Appendix: Depletion law of a well-mixed thin doped oxide source

A doped oxide film of finite thickness loses dopant as the silicon beneath it gains dopant. The surface concentration and the transferred dose follow from one diffusion equation in the silicon and one balance for the film.

1. Premises and conventions

The film has constant thickness h. Its outer face is sealed, and its dopant concentration at time t = 0 is C0 throughout. The silicon occupies x > 0, with x measured from the interface into the silicon. It is initially undoped and is treated as semi-infinite. Concentrations are atoms per volume, and the dose Q is atoms per area in the silicon.

Four further premises define the model:

(a) The diffusivity D in silicon is a constant, independent of concentration, position and time.
(b) Diffusion within the film is so fast that the film has one concentration C_f(t) at each t > 0.
(c) The interface is in partition equilibrium at each t > 0, with C(0,t) = m C_f(t) and constant m > 0. Thus m is the concentration in silicon divided by that in the film.
(d) Dopant is conserved, and none is stored at the interface.

The silicon concentration C(x,t) therefore satisfies

∂C/∂t = D ∂²C/∂x², with C(x,0) = 0 for x > 0 and C → 0 as x → ∞.

The flux into the silicon is −D ∂C/∂x at x = 0. It equals the loss rate of the film per area, so

h dC_f/dt = D ∂C/∂x at x = 0, with C_f(0) = C0.

2. The well-mixed film as a limit

Premise (b) can be obtained from a film with finite diffusivity D_f. Let y run from the sealed face, y = 0, to the interface, y = h. A bar denotes the Laplace transform, the integral of exp(−st) times the function over t from 0 to ∞, with s > 0. The transformed diffusion equation in the film is

s c̄ − C0 = D_f d²c̄/dy².

With zero slope at y = 0 and the interface value c̄_i at y = h, its solution is

c̄(y) = C0/s − (C0/s − c̄_i) cosh(qy)/cosh(qh), q = √(s/D_f).

The transformed flux leaving the film, −D_f dc̄/dy at y = h, is

J̄ = G (C0/s − c̄_i), G = √(D_f s) tanh(h√(s/D_f)).

For fixed s and h, D_f → ∞ makes q → 0. Then c̄(y) → c̄_i at every depth, and tanh(qh)/(qh) → 1 gives G → hs. The flux becomes J̄ = h(C0 − s c̄_i), which is the transform of −h dC_f/dt. Fast diffusion within the film thus yields the balance of Section 1.

3. Film concentration

In the silicon, the transformed equation is s C̄ = D d²C̄/dx². The solution that decays with depth and obeys the partition condition is

C̄(x) = m C̄_f exp(−x√(s/D)).

Its slope at x = 0 is −m C̄_f √(s/D). Insertion into the transformed film balance gives

h(s C̄_f − C0) = −m √(Ds) C̄_f.

With k = m√D/h, this becomes

C̄_f = C0/(s + k√s) = C0/[√s(√s + k)].

To invert this expression, define

F(z) = exp(z²) erfc(z), g(t) = F(k√t).

The substitution v = z + u in erfc(z) = (2/√π) ∫ exp(−v²) dv, taken from v = z to ∞, gives

F(z) = (2/√π) ∫ exp(−u² − 2uz) du, u from 0 to ∞.

Hence F(0) = 1, and F is positive and strictly decreasing for z ≥ 0. The function g is therefore bounded, and its transform exists for every s > 0. Differentiation of exp(k²t) erfc(k√t) gives

dg/dt = k²g − k/√(πt), g(0) = 1.

The transform of 1/√(πt) is 1/√s, so

sḡ − 1 = k²ḡ − k/√s,
(s − k²)ḡ = (√s − k)/√s.

Division by s − k² = (√s − k)(√s + k) gives ḡ = 1/[√s(√s + k)] for s ≠ k². Continuity in s supplies the value at s = k². Continuous functions with equal Laplace transforms are equal by Lerch's theorem, so C_f = C0 g(t).

Define the dimensionless time

τ = k²t = m²Dt/h².

The film and surface concentrations are then

C_f(t) = C0 exp(τ) erfc(√τ),
C_s(t) = C(0,t) = m C0 exp(τ) erfc(√τ).

4. Profile in the silicon

Let a = m/h and ξ = x/[2√(Dt)]. The profile with the surface value just found is

C(x,t) = m C0 exp(ax + τ) erfc(ξ + √τ).

It is verified by substitution. Since ax = 2ξ√τ, one has (ξ + √τ)² = ξ² + ax + τ. The product of exp(ax + τ) and exp[−(ξ + √τ)²] is therefore exp(−ξ²). This gives the first derivative

∂C/∂x = aC − m C0 exp(−ξ²)/√(πDt).

A second differentiation gives

D ∂²C/∂x² = a²D C + m C0 exp(−ξ²) [x/(2t) − aD]/√(πDt).

For the time derivative, the exponential prefactor contributes a²D C. The argument of erfc has the derivative −x/(4t√(Dt)) + aD/[2√(Dt)]. Multiplication by −(2/√π) m C0 exp(−ξ²) gives

∂C/∂t = a²D C + m C0 exp(−ξ²) [x/(2t) − aD]/√(πDt).

The two right-hand sides agree, so the diffusion equation holds. At x = 0, the first derivative gives

D ∂C/∂x = aD C_s − m C0 √(D/(πt)).

The film expression gives h dC_f/dt = (h/m) ∂C_s/∂t, which has the same value because ah = m. The film balance therefore holds.

The profile can also be written as

C(x,t) = m C0 exp(−ξ²) F(ξ + √τ).

Since 0 < F ≤ 1 for nonnegative arguments, C lies between 0 and m C0 exp(−ξ²). It tends to zero at fixed x > 0 as t → 0, and at fixed t > 0 as x → ∞. All conditions of Section 1 are satisfied.

The solution is unique among solutions with square-integrable profiles and fluxes that permit the following integration by parts. Let U be the difference between two solutions. Its surface value satisfies (h/m) dU(0,t)/dt = D ∂U/∂x at x = 0. Multiplying the diffusion equation by U, integrating over depth and using this condition gives

d/dt [½ ∫ U² dx + (h/(2m)) U(0,t)²] = −D ∫ (∂U/∂x)² dx ≤ 0.

The bracket is nonnegative and tends to zero as t → 0, because both solutions have the same initial film and silicon concentrations. It therefore remains zero, and U = 0.

5. Transferred dose

Integrate the expression for ∂C/∂x over x from 0 to ∞. The left side gives −C_s. On the right, the integral of exp[−x²/(4Dt)] is √(πDt), so

−C_s = aQ − m C0.

With a = m/h, the dose is

Q(t) = h(C0 − C_s/m) = h C0 [1 − exp(τ) erfc(√τ)].

This equals h(C0 − C_f), the amount lost by the film. The fraction remaining in the film is F(√τ), and the fraction transferred is 1 − F(√τ).

6. Constant-source and constant-dose limits

The integral form of F supplies bounds for both limits. For nonnegative u and z, exp(−2uz) lies between 1 − 2uz and 1 − 2uz + 2u²z². Integration with the weight (2/√π) exp(−u²) gives

1 − 2z/√π ≤ F(z) ≤ 1 − 2z/√π + z².

With z = √τ → 0, the surface concentration tends to m C0, and the leading dose is

Q_source = 2 m C0 √(Dt/π).

At fixed ξ, the profile tends to m C0 erfc(ξ). These are the constant-source results. The lower bound on F also shows that Q ≤ Q_source at every time.

For z > 0, the inequalities 1 − u² ≤ exp(−u²) ≤ 1, integrated with the weight (2/√π) exp(−2uz), give

[1 − 1/(2z²)]/(z√π) ≤ F(z) ≤ 1/(z√π).

Thus √π z F(z) → 1 as z → ∞. For τ → ∞, Q tends to h C0, and the leading surface concentration is

C_dose = h C0/√(πDt).

At fixed ξ, the ratio of the profile to C_dose is √(πτ) exp(−ξ²) F(ξ + √τ), which tends to exp(−ξ²). This is the Gaussian profile of a constant dose h C0. The upper bound on F shows that C_s ≤ C_dose at every t > 0. The depletion law thus joins the two limits through the single parameter τ.

τ is the horizontal variable in the plot of the scaled surface concentration C_s/(m C0), which depends on no other parameter. The depletion law stays below both limits, leaving the constant-source value at small τ and approaching the constant-dose line at large τ. The gap to the lower of the two limits is widest where they cross, at τ = 1/π.

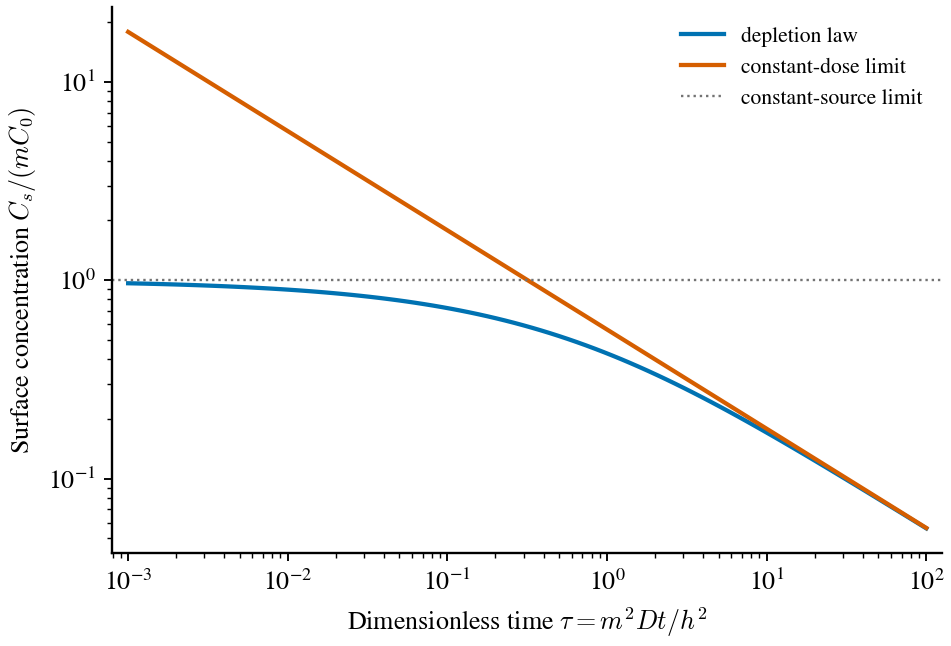

7. Numerical illustration

Consider a model phosphosilicate glass film with h = 20 nm on silicon at 1000 °C. The assumed parameters are D = 10⁻¹⁴ cm²/s at this temperature, m = 2, and C0 = 2 × 10¹⁸ cm⁻³. The film is taken as well mixed. The initial film inventory is h C0 = 4.00 × 10¹² cm⁻².

The depletion law gives the following values at three times:

t = 60 s: τ = 0.600; C_s = 1.99 × 10¹⁸ cm⁻³; Q = 2.01 × 10¹² cm⁻².
t = 600 s: τ = 6; C_s = 8.59 × 10¹⁷ cm⁻³; Q = 3.14 × 10¹² cm⁻².
t = 6000 s: τ = 60; C_s = 2.89 × 10¹⁷ cm⁻³; Q = 3.71 × 10¹² cm⁻².

At the first time, the constant-source expression gives Q_source = 3.50 × 10¹² cm⁻², and the ratio Q/Q_source is 0.574. At the last time, the constant-dose expression gives C_dose = 2.91 × 10¹⁷ cm⁻³, and the ratio C_s/C_dose is 0.992.

Half of the dopant has left the film when F(√τ) = 1/2. The root is τ = 0.591, which corresponds to t = 59.1 s. These values belong to the model with the assumed D, m and C0.